# The Kubo–Sack line shape: a spin that jumps among $N$ sites

## 1. Premises and conventions

A spin $1/2$ in a static magnetic field occupies, at each moment, one of $N$ sites labelled $j=0,\dots,N-1$. Each site sets its own precession frequency $w_j$. Frequencies are angular offsets from the spectrometer reference, in rad/s; division by $2\pi$ gives hertz. The model has four premises.

**P1. Precession.** At site $j$ the rotating-frame Hamiltonian is $\hbar w_j\hat s_z$, with no couplings to other spins, and the $w_j$ are not all equal. The complex transverse magnetisation $m\propto\langle\hat s_x\rangle+i\langle\hat s_y\rangle$ also decays at an intrinsic rate $R_2\ge0$ that is the same at every site. Between jumps, therefore, $dm/dt=(iw_j-R_2)m$.

**P2. Jumps.** Jumps are instantaneous and leave $m$ unchanged. They form a Markov process: in a short time $dt$ a spin at site $l$ moves to site $j\ne l$ with probability $K_{jl}\,dt$, whatever its history or spin state. The rates $K_{jl}$ are constant, and every site can be reached from every other by some sequence of jumps.

**P3. Initial state.** The sites have stationary populations $p_j>0$ that sum to one. A pulse at $t=0$ sets $m=1$ at every site.

**P4. Detailed balance.** The stationary flux from $l$ to $j$ equals the flux from $j$ to $l$:

$$K_{jl}\,p_l=K_{lj}\,p_j. \tag{1}$$

Define the diagonal elements $K_{ll}=-\sum_{j\ne l}K_{jl}$, so that $-K_{ll}$ is the total rate of leaving site $l$. Let $\mathbf p$ be the column of populations, $\mathbf 1$ the column of ones, and $W=\mathrm{diag}(w_0,\dots,w_{N-1})$. A scalar added to a matrix stands for that scalar times the identity. Conservation of probability and stationarity then read

$$\mathbf 1^{T}K=0,\qquad K\mathbf p=0. \tag{2}$$

## 2. The signal in time

The detected signal $G(t)$ is the average of $m(t)$ over all jump histories. Split this average according to the site occupied at time $t$: let $g_j(t)$ be the average of a quantity that equals $m(t)$ when the spin is at site $j$ and zero otherwise. Then $G=\sum_j g_j$, and P3 gives $g_j(0)=p_j$.

During a step $dt$, the magnetisation at site $l$ is multiplied by $1+(iw_l-R_2)\,dt$. The spin then ends at site $j$ with probability $\delta_{jl}+K_{jl}\,dt$. By P2 this probability does not depend on the phase already accumulated, so the two factors multiply inside the average:

$$g_j(t+dt)=\sum_l(\delta_{jl}+K_{jl}\,dt)\,[1+(iw_l-R_2)\,dt]\,g_l(t)+O(dt^2).$$

Subtracting $g_j(t)$, dividing by $dt$ and letting $dt\to0$ gives

$$\frac{d\mathbf g}{dt}=(iW+K-R_2)\,\mathbf g. \tag{3}$$

This linear system has constant coefficients, so

$$G(t)=e^{-R_2t}\,G_0(t),\qquad G_0(t)=\mathbf 1^{T}e^{(iW+K)t}\,\mathbf p. \tag{4}$$

The factor $G_0$ contains the whole effect of the jumps.

## 3. The line shape

Define the absorption spectrum by

$$I(\omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty G(t)\,e^{-i\omega t}\,dt. \tag{5}$$

With this convention a signal $e^{(iw-R_2)t}$ gives a Lorentzian of unit area centred at $\omega=w$, with half-width $R_2$ at half height.

Take $R_2>0$ first. Every history has $|m|=e^{-R_2t}$, so $|g_j|\le p_je^{-R_2t}$ and the transform $\tilde{\mathbf g}=\int_0^\infty\mathbf g\,e^{-i\omega t}dt$ exists. Multiply (3) by $e^{-i\omega t}$ and integrate. Integration by parts turns the left side into $i\omega\tilde{\mathbf g}-\mathbf p$, which gives

$$[\,i(\omega-W)+R_2-K\,]\,\tilde{\mathbf g}=\mathbf p.$$

In column $l$ of this matrix the diagonal element has modulus at least $R_2+|K_{ll}|$, while the moduli of the other elements add up to $|K_{ll}|$. The matrix is strictly diagonally dominant and hence invertible. Solving for $\tilde{\mathbf g}$ and summing its components gives the **Kubo–Sack line shape**

$$\boxed{\,I(\omega)=\frac1\pi\,\mathrm{Re}\;\mathbf 1^{T}\,[\,i(\omega-W)+R_2-K\,]^{-1}\,\mathbf p\,} \tag{6}$$

Each point of the spectrum thus costs one $N\times N$ linear solve. Premises P1 to P3 suffice for this step.

## 4. Detailed balance and the exchange modes

Let $D=\mathrm{diag}(\sqrt{p_j})$ and $S=D^{-1}KD$. The elements of $S$ are

$$S_{jl}=K_{jl}\sqrt{\frac{p_l}{p_j}}=\frac{K_{jl}\,p_l}{\sqrt{p_jp_l}}.$$

By (1) the last form is unchanged when $j$ and $l$ are swapped, so $S$ is real and symmetric. It therefore has real eigenvalues $-L_n$ and a complete set of real orthonormal eigenvectors $|n\rangle$, the exchange modes. Because $K$ is similar to $S$, it has the same eigenvalues.

To find their sign, write any real vector as $\xi_j=\sqrt{p_j}\,f_j$ and insert the definition of $K_{ll}$:

$$\xi^{T}S\,\xi=\sum_{j,l}f_jK_{jl}\,p_l f_l=\sum_{j\ne l}K_{jl}\,p_l\,(f_jf_l-f_l^2).$$

The last sum runs over ordered pairs. Swap $j$ and $l$ in it, use (1), and average the two versions:

$$\xi^{T}S\,\xi=-\frac12\sum_{j\ne l}K_{jl}\,p_l\,(f_j-f_l)^2\le0. \tag{7}$$

Hence **every eigenvalue $-L_n$ is real and non-positive**. The form (7) vanishes when $f_j=f_l$ for each pair joined by a jump, and in no other case. Since all sites are connected, $f$ is then constant. There is consequently a single mode with $L_0=0$, the stationary mode $|0\rangle$, with components $\sqrt{p_j}$. All other rates are positive, and we give the smallest of them the label $L_1$.

The diagonal matrices $D$ and $W$ commute, and $\mathbf p=D|0\rangle$ and $\mathbf 1^{T}D=\langle0|$. Substituting $K=DSD^{-1}$ in (6) therefore gives

$$I(\omega)=\frac1\pi\,\mathrm{Re}\,\langle0|\,[\,i(\omega-W)+R_2-S\,]^{-1}\,|0\rangle. \tag{8}$$

These formulas extend to $R_2=0$. Let $\psi$ be a normalised eigenvector of $iW+S$ with eigenvalue $\mu$. Since $\psi^\dagger W\psi$ is real, $\mathrm{Re}\,\mu=\psi^\dagger S\psi\le0$. Equality would require $\psi\propto|0\rangle$ and then $iW|0\rangle=\mu|0\rangle$, which makes all $w_j$ equal, against P1. Every eigenvalue thus has a negative real part, $G_0$ decays exponentially, and the inverse in (8) exists at $R_2=0$. We call the spectrum at $R_2=0$ the exchange spectrum $I_0(\omega)$.

## 5. Separating the stationary mode

Define the mean and the variance of the site frequencies, and the matrix of deviations from the mean:

$$\bar w=\sum_jp_jw_j,\qquad \sigma^2=\sum_jp_j(w_j-\bar w)^2,\qquad V=W-\bar w.$$

Then $\langle0|V|0\rangle=0$. For $n>0$ define the couplings $v_n=\langle n|V|0\rangle$, which equal $\langle0|W|n\rangle$ because the modes are real and orthogonal. Completeness of the modes gives the sum rule

$$\sum_{n>0}v_n^2=\langle0|V^2|0\rangle=\sigma^2. \tag{9}$$

Put $x=\omega-\bar w$ and $z=R_2+ix$, so that the matrix to be inverted in (8) is $z-iV-S$. For the modes with $n>0$, collect the couplings in a column $\mathbf v$, the rates in a diagonal matrix $L$, and the elements $\langle n|V|n'\rangle$ in a real symmetric matrix $U$.

We need the component $y_0$ along $|0\rangle$ of the solution of $(z-iV-S)\,y=|0\rangle$. With the other components collected in $\mathbf y$, the system is

$$z\,y_0-i\,\mathbf v^{T}\mathbf y=1,\qquad -i\,\mathbf v\,y_0+(z+L-iU)\,\mathbf y=0.$$

The matrix $z+L-iU$ is invertible because its Hermitian part $R_2+L$ is positive definite. The second equation gives $\mathbf y=i\,(z+L-iU)^{-1}\mathbf v\,y_0$. Inserting this in the first gives

$$I=\frac1\pi\,\mathrm{Re}\,\frac1{z+\Phi(z)},\qquad \Phi(z)=\mathbf v^{T}(z+L-iU)^{-1}\mathbf v. \tag{10}$$

Equation (10) is a rearrangement of (6) and holds at any jump rate. The jumps enter through one complex function $\Phi$, whose real part adds to the damping $R_2$ and whose imaginary part adds to the offset $x$.

## 6. The invariant moments

### Which moments exist

The convergence of a moment is decided by the far wings of the line. Set $R_2=0$ and expand $\Phi$ for large $|x|$, using (9):

$$\Phi(ix)=-\frac{i\sigma^2}{x}+\frac{\mathbf v^{T}L\mathbf v-i\,\mathbf v^{T}U\mathbf v}{x^2}+O(x^{-3}).$$

The real part begins with $C/x^2$, where $C=\mathbf v^{T}L\mathbf v$. Equation (10) gives $I_0=\mathrm{Re}\,\Phi/(\pi|ix+\Phi|^2)$, and $|ix+\Phi|^2/x^2\to1$. Therefore

$$I_0\sim\frac{C}{\pi x^4},\qquad C=\sum_{n>0}L_nv_n^2=\frac12\sum_{j\ne l}K_{jl}\,p_l\,(w_j-w_l)^2. \tag{11}$$

The last form follows from $C=-\langle0|VSV|0\rangle$ and (7) with $f_j=w_j-\bar w$. Since $C>0$, the moments of $I_0$ of order zero, one and two converge absolutely, and the fourth diverges.

For $R_2>0$ the same expansion gives $I\sim R_2/(\pi x^2)$, and the second moment diverges. The moments below therefore belong to $I_0$, the spectrum of the signal after the factor $e^{-R_2t}$ in (4) has been divided out.

### Their values

Extend the signal to negative times by $G_0(-t)=G_0(t)^*$. Equation (5) becomes the two-sided transform $I_0=(2\pi)^{-1}\int_{-\infty}^{\infty}G_0\,e^{-i\omega t}dt$. Both $G_0$ and $I_0$ are continuous and integrable, so the Fourier inversion theorem gives

$$G_0(t)=\int_{-\infty}^{\infty}I_0(\omega)\,e^{i\omega t}\,d\omega.$$

By (11) we may differentiate twice under the integral. Setting $t=0$ and comparing with the derivatives of (4) yields

$$i^{\,r}\int\omega^r I_0\,d\omega=\mathbf 1^{T}(iW+K)^r\,\mathbf p,\qquad r=0,1,2.$$

By (2), a factor $K$ gives zero when it stands next to $\mathbf 1^{T}$ or next to $\mathbf p$. For $r=1$ this leaves $i\,\mathbf 1^{T}W\mathbf p$. For $r=2$,

$$\mathbf 1^{T}\left(-W^2+iWK+iKW+K^2\right)\mathbf p=-\mathbf 1^{T}W^2\mathbf p,$$

because each of the last three terms has a $K$ at one end. Hence

$$\boxed{\,\int I_0\,d\omega=1,\qquad\int\omega\,I_0\,d\omega=\bar w,\qquad\int(\omega-\bar w)^2I_0\,d\omega=\sigma^2\,} \tag{12}$$

**At fixed populations, the area, the first moment and the second moment are independent of $K$.** Neither the speed of the jumps nor the pattern of connections changes them.

## 7. The fast limit and the mode sum

When the rates in $L$ dominate $z$ and $U$, the function $\Phi$ in (10) approaches the constant $\mathbf v^{T}L^{-1}\mathbf v$. This constant is the **mode sum**

$$\boxed{\,\Gamma=\sum_{n>0}\frac{|\langle0|W|n\rangle|^2}{L_n}\,} \tag{13}$$

To bound the error of this replacement, let $\Delta=\max_j|w_j-\bar w|$. The matrix $U$ is a block of $V$ in an orthonormal basis, so its spectral norm is at most $\Delta$. Define $\mathbf u=L^{-1/2}\mathbf v$ and $X=L^{-1/2}(z-iU)L^{-1/2}$. Then

$$\Phi=\mathbf u^{T}(1+X)^{-1}\mathbf u,\qquad \mathbf u^{T}\mathbf u=\Gamma,\qquad \|X\|\le\varepsilon\equiv\frac{|z|+\Delta}{L_1}.$$

For $\varepsilon<1$ the geometric series for $(1+X)^{-1}$ converges. Its first term gives $\Gamma$, and the term of order $r$ contributes at most $\Gamma\varepsilon^r$ in modulus. Summing these bounds gives

$$|\Phi-\Gamma|\le\Gamma\,\frac{\varepsilon}{1-\varepsilon}. \tag{14}$$

The core of the line is the region where $|x|$ is of order $R_2+\Gamma$ or less. By (9), $\Gamma\le\sigma^2/L_1\le\Delta^2/L_1$. The two conditions $\Delta\ll L_1$ and $R_2\ll L_1$ therefore make $\varepsilon$ small throughout the core, and they define the fast limit. There, with a relative error of at most order $\varepsilon$, equation (10) becomes

$$I(\omega)\simeq\frac1\pi\,\frac{R_2+\Gamma}{(\omega-\bar w)^2+(R_2+\Gamma)^2},\qquad \delta\nu=\frac{R_2+\Gamma}{\pi}. \tag{15}$$

The core is a single Lorentzian at the mean frequency. The mode sum $\Gamma$ is the exchange contribution to its half-width in rad/s, and $\delta\nu$ is its full width at half height in hertz.

Each mode contributes its part $v_n^2$ of the variance multiplied by its lifetime $1/L_n$. For two sites there is one decaying mode, with $L_1=-\mathrm{tr}\,K=K_{01}+K_{10}$ and $v_1^2=\sigma^2=p_0p_1(w_0-w_1)^2$. In that case $\Gamma=p_0p_1(w_0-w_1)^2/(K_{01}+K_{10})$.

### Where the second moment goes

Multiply all rates by a factor $\eta$, so that $L_n=\eta\hat L_n$ with $\hat L_n$ fixed. Then $\Gamma$ falls as $1/\eta$ while the second moment stays at $\sigma^2$. To locate that moment, set $x=\eta\hat x$ and let $\eta\to\infty$ at fixed $\hat x\ne0$. In (10), $\eta\,\Phi\to\sum_{n>0}v_n^2/(\hat L_n+i\hat x)$ and $|ix+\Phi|^2/x^2\to1$, so

$$x^2I_0\,dx\;\to\;\frac1\pi\sum_{n>0}\frac{v_n^2\,\hat L_n}{\hat L_n^2+\hat x^2}\,d\hat x.$$

The right side integrates to $\sum_{n>0}v_n^2=\sigma^2$. In the fast limit the second moment is thus carried by the wings, at offsets of the order of the rates $L_n$, while the core narrows.

## 8. Illustration: ring whizzing in a model iron complex

### The five-site model

Take as a model of a deposition precursor an iron complex with a monohapto cyclopentadienyl ring, that is, a five-carbon ring bonded to iron through one carbon. In a 1,2-shift the iron moves to either neighbour of that carbon, at a rate $k$ for each direction. Repeated shifts carry the bond around the ring, a motion called ring whizzing.

We observe one $^{13}\mathrm{C}$ nucleus in the ring and assume that its couplings to other spins are removed. Its site $j=0,\dots,4$ is its position counted around the ring from the carbon bonded to iron. We assume a mirror-symmetric ring, so that

$$w_0=a,\qquad w_1=w_4=b,\qquad w_2=w_3=c.$$

Each shift changes $j$ by $\pm1$ modulo 5, so $(K\mathbf g)_j=k\,(g_{j+1}+g_{j-1}-2g_j)$. All populations equal $1/5$, P4 holds, and $S=K$.

With $\theta_j=2\pi j/5$, substitution shows that $\cos n\theta_j$ and $\sin n\theta_j$ are eigenvectors with the rate $4k\sin^2(\pi n/5)$, for $n=1,2$. The sine modes are odd under the mirror $j\to-j$ and $W$ is even, so $W$ connects them neither to $|0\rangle$ nor to the cosine modes. They drop out of (10) and (13). The normalised cosine modes have components $\sqrt{2/5}\,\cos n\theta_j$ and rates

$$L_1=\frac{5-\sqrt5}{2}\,k,\qquad L_2=\frac{5+\sqrt5}{2}\,k. \tag{16}$$

Their couplings are $v_n=(\sqrt2/5)\sum_jw_j\cos n\theta_j$. Insert $\cos(2\pi/5)=(\sqrt5-1)/4$ and $\cos(4\pi/5)=-(\sqrt5+1)/4$, and define $A=a-(b+c)/2$ and $B=(b-c)/2$:

$$v_1=\frac{\sqrt2}{5}\,(A+\sqrt5\,B),\qquad v_2=\frac{\sqrt2}{5}\,(A-\sqrt5\,B). \tag{17}$$

The sum rule (9) gives $\sigma^2=4(A^2+5B^2)/25$. Since $1/L_{1,2}=(5\pm\sqrt5)/(10k)$, the mode sum is

$$\Gamma=\frac{2\,(A^2+2AB+5B^2)}{25\,k}=\frac{2\,[(a-c)^2+(b-c)^2]}{25\,k}. \tag{18}$$

For the full line shape we also need $U_{nn'}=(2/5)\sum_j(w_j-\bar w)\cos n\theta_j\cos n'\theta_j$. The product formula for cosines, with $\cos3\theta_j=\cos2\theta_j$ and $\cos4\theta_j=\cos\theta_j$, gives $U_{11}=v_2/\sqrt2$, $U_{22}=v_1/\sqrt2$ and $U_{12}=(v_1+v_2)/\sqrt2$. Inverting the $2\times2$ matrix in (10) then gives

$$\Phi(z)=\frac{v_1^2d_2+v_2^2d_1+2i\,U_{12}v_1v_2}{d_1d_2+U_{12}^2},\qquad d_n=z+L_n-iU_{nn}. \tag{19}$$

### Numbers

Assume the offsets $a/2\pi$ = −8000 Hz, $b/2\pi$ = 4000 Hz and $c/2\pi$ = 1000 Hz, the intrinsic rate $R_2$ = 5 s⁻¹, and the jump rates $k$ = 1 × 10⁵, 1 × 10⁶ and 1 × 10⁷ s⁻¹; these are assumed parameters, and the results are those of the model.

The mean offset is $\bar w/2\pi$ = 400 Hz, and the root-mean-square spread is $\sigma/2\pi$ = 4409 Hz. Mode 1 holds 21% of the variance. Because it lives longer than mode 2, it supplies a larger share of $\Gamma$, namely 41%.

In the table, $\varepsilon$ is evaluated at $x=R_2+\Gamma$. The fourth column is the distance between the half-height points of the full line shape, from (10) and (19). The last column is the square root of the second moment of $I_0$ about $\bar w$, found by numerical integration and divided by $2\pi$.

| $k$ (s⁻¹) | $\varepsilon$ | Full width from the mode sum (Hz) | Full width from the full line shape (Hz) | Root-mean-square width of $I_0$ (Hz) |
|---|---|---|---|---|
| 1 × 10⁵ | 0.40 | 906.4 | 882.2 | 4409 |
| 1 × 10⁶ | 0.038 | 92.07 | 92.05 | 4409 |
| 1 × 10⁷ | 0.0038 | 10.64 | 10.64 | 4409 |

The two full widths differ by 2.7% at the lowest rate, and the difference shrinks as $k$ rises. Across the table the line narrows by a factor of 83, while the last column stays at $\sigma/2\pi$, as (12) requires.

The full line shape, from (10) and (19), also shows how the fast limit is approached; the figure gives it for three jump rates, with the same offsets and $R_2$ = 5 s⁻¹. At $k$ = 3000 s⁻¹ there are three peaks near the site frequencies $a$, $b$ and $c$, and at 2 × 10⁴ s⁻¹ they have merged into one broad, asymmetric line. At 1 × 10⁵ s⁻¹, the lowest rate in the table, the line is already close to the Lorentzian (15), which is drawn for that rate and centred at $\bar w/2\pi$ = 0.4 kHz.

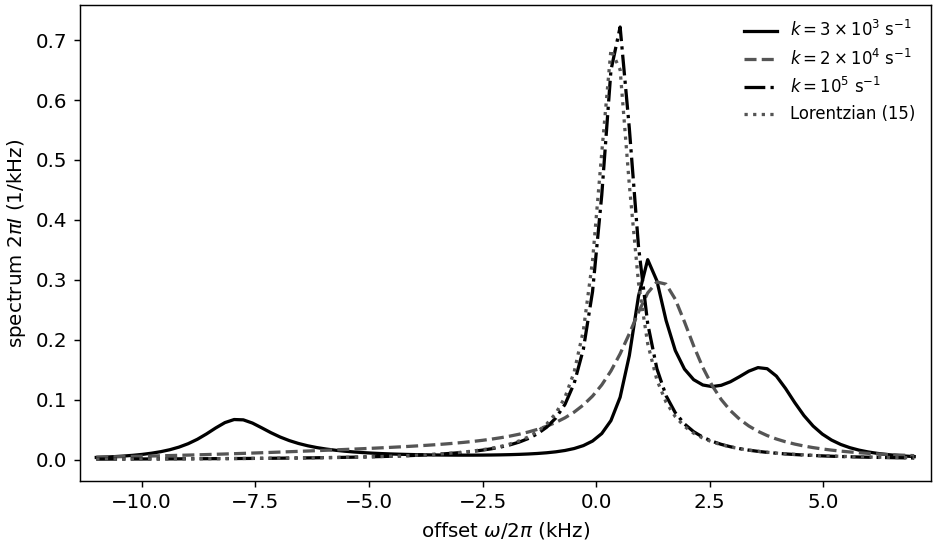

Equations (15) and (18) also convert a width into a rate. A supposed reading of $\delta\nu$ = 40 Hz gives $\Gamma=\pi\,\delta\nu-R_2$ = 121 s⁻¹ and hence $k$ = 2.36 × 10⁶ s⁻¹. At this rate $\Delta/L_1$ = 0.016, consistent with the fast limit.

If the iron instead made 1,3-shifts, $j$ would change by $\pm2$ and the mode rates would be $4k\sin^2(2\pi n/5)$. The two rates in (16) would trade places, which reverses the sign of $2AB$ in (18) and replaces $(a-c)^2$ by $(a-b)^2$. The same reading would then give $k$ = 4.00 × 10⁶ s⁻¹, larger by a factor of 1.7. The two mechanisms share the moments (12) and, at these two rates, the width (15), so a fast-limit width determines the jump rate once the jump pattern has been specified.